Steepest descent into a minimum: dropping the quadratic assumption

Where the assumption enters

The path obeys dr/dt = −∇V, with t a path parameter, not time. One atom moves over a fixed substrate, so mass weighting leaves the path's shape unchanged. Assume V = V₀ + g·r + r·Fr/2, with a constant Hessian F of eigenvalues λᵢ > 0. In the eigenbasis of F, starting from r = 0,

rᵢ(t) = gᵢ[exp(−λᵢt) − 1]/λᵢ,
ds/dt = √[Σᵢ gᵢ² exp(−2λᵢt)],

where s is arc length. The assumption enters through the linear gradient, ∂V/∂rᵢ = gᵢ + λᵢrᵢ, which lets each mode relax independently.

Move the origin to the minimum, a fourfold hollow site, and follow a path in a vertical mirror plane. The lateral coordinate x is soft (λ₁) and the height z is stiff (λ₂). Take p = λ₂/λ₁ > 2. From a start (x₀, z₀) with x₀ > 0, we have x = x₀exp(−λ₁t) and z = z₀exp(−λ₂t), so

z = z₀(x/x₀)^p.  (1)

The path arrives along the soft mode. Its curvature at the minimum, κ = lim 2z/x², is zero.

First correction

Now let V be smooth and, by the site's symmetry, even in x. Measured from the minimum, through third order,

V = λ₁x²/2 + λ₂z²/2 + cx²z/2 + dz³/6.

With each δ standing for terms of order z or x², the flow is

dx/dt = −(λ₁ + δ)x,
dz/dt = −(λ₂ + δ)z − (c/2 + δ)x².

The soft mode now drives the stiff one. For w = z/x²,

dw/dt = −(λ₂ − 2λ₁ + δ)w − c/2 + δ.

On a path that converges to the minimum, δ → 0. Since λ₂ > 2λ₁, w tends to the fixed point κ/2, with

κ = −c/(λ₂ − 2λ₁).  (2)

For z₀ of order x₀², dropping δ gives z to order x₀². Then w − κ/2 decays as exp[−(λ₂ − 2λ₁)t] = (x/x₀)^(p−2), and

z = κx²/2 + (z₀ − κx₀²/2)(x/x₀)^p.  (3)

Three consequences follow.

• The soft-mode approach survives, because z/x → 0.

• For any c ≠ 0 the parabola outlasts the x^p term. Close to the minimum it sets the height, whatever the start.

• The path differs from the valley floor, defined by ∂V/∂z = 0. The floor has curvature κᵥ = −c/λ₂, so κ/κᵥ = p/(p − 2).

Size for a model adatom on Al(100)

Take

V = (E/2)(1 − cos qx) + (k/2)[z − (h/2)(1 − cos qx)]², q = 2π/a.

All parameters are assumed, so the numbers are the model's: site spacing a = 2.9 Å, hopping barrier E = 0.4 eV, rise from hollow to bridge h = 0.5 Å, vertical stiffness k = 6 eV/Å². Expansion gives λ₂ = k, d = 0 and

λ₁ = Eq²/2 = 0.939 eV/Å²,
c = −khq²/2 = −7.04 eV/Å³.

Hence p = 6.39. Equation (2) replaces zero curvature by κ = 1.71 Å⁻¹, which is 1.46 times the floor's κᵥ = 1.17 Å⁻¹.

Start on the floor's parabola, at x₀ = 0.2 Å and z₀ = κᵥx₀²/2 = 0.0235 Å. At x = x₀/2 the quadratic path (1) has height 2.80 × 10⁻⁴ Å and tilt arctan(dz/dx) = 1.0°. The corrected path (3) has height 0.00841 Å and tilt 9.2°. The cubic coupling thus raises the remaining height by a factor of 30.

The plot below shows both paths and the floor's parabola for p = 6.39, running from the common start at x₀ = 0.2 Å on the right to the minimum at the origin. The quadratic path drops below the floor at once and arrives with zero curvature. The corrected path leaves horizontally, stays above the floor and approaches the minimum along the parabola z = κx²/2.

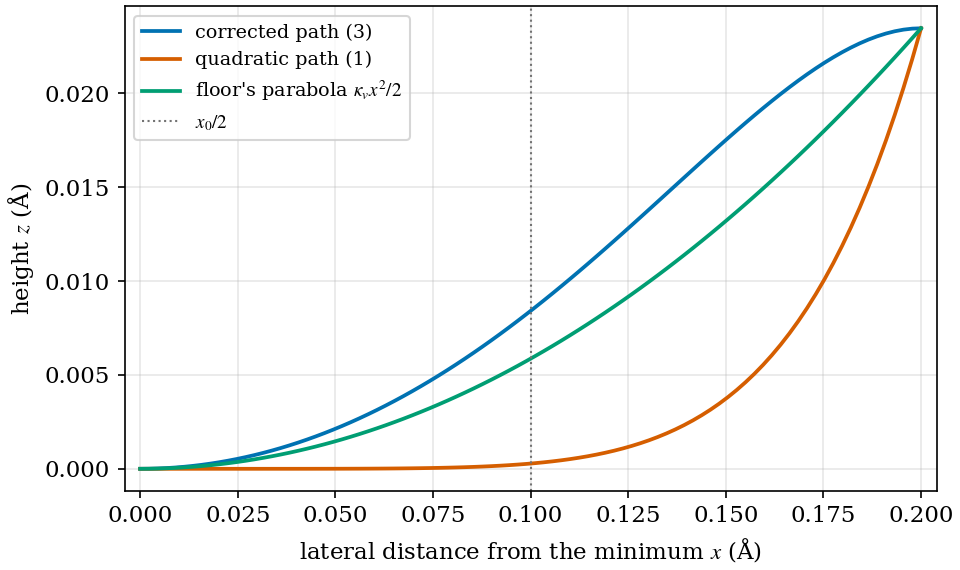

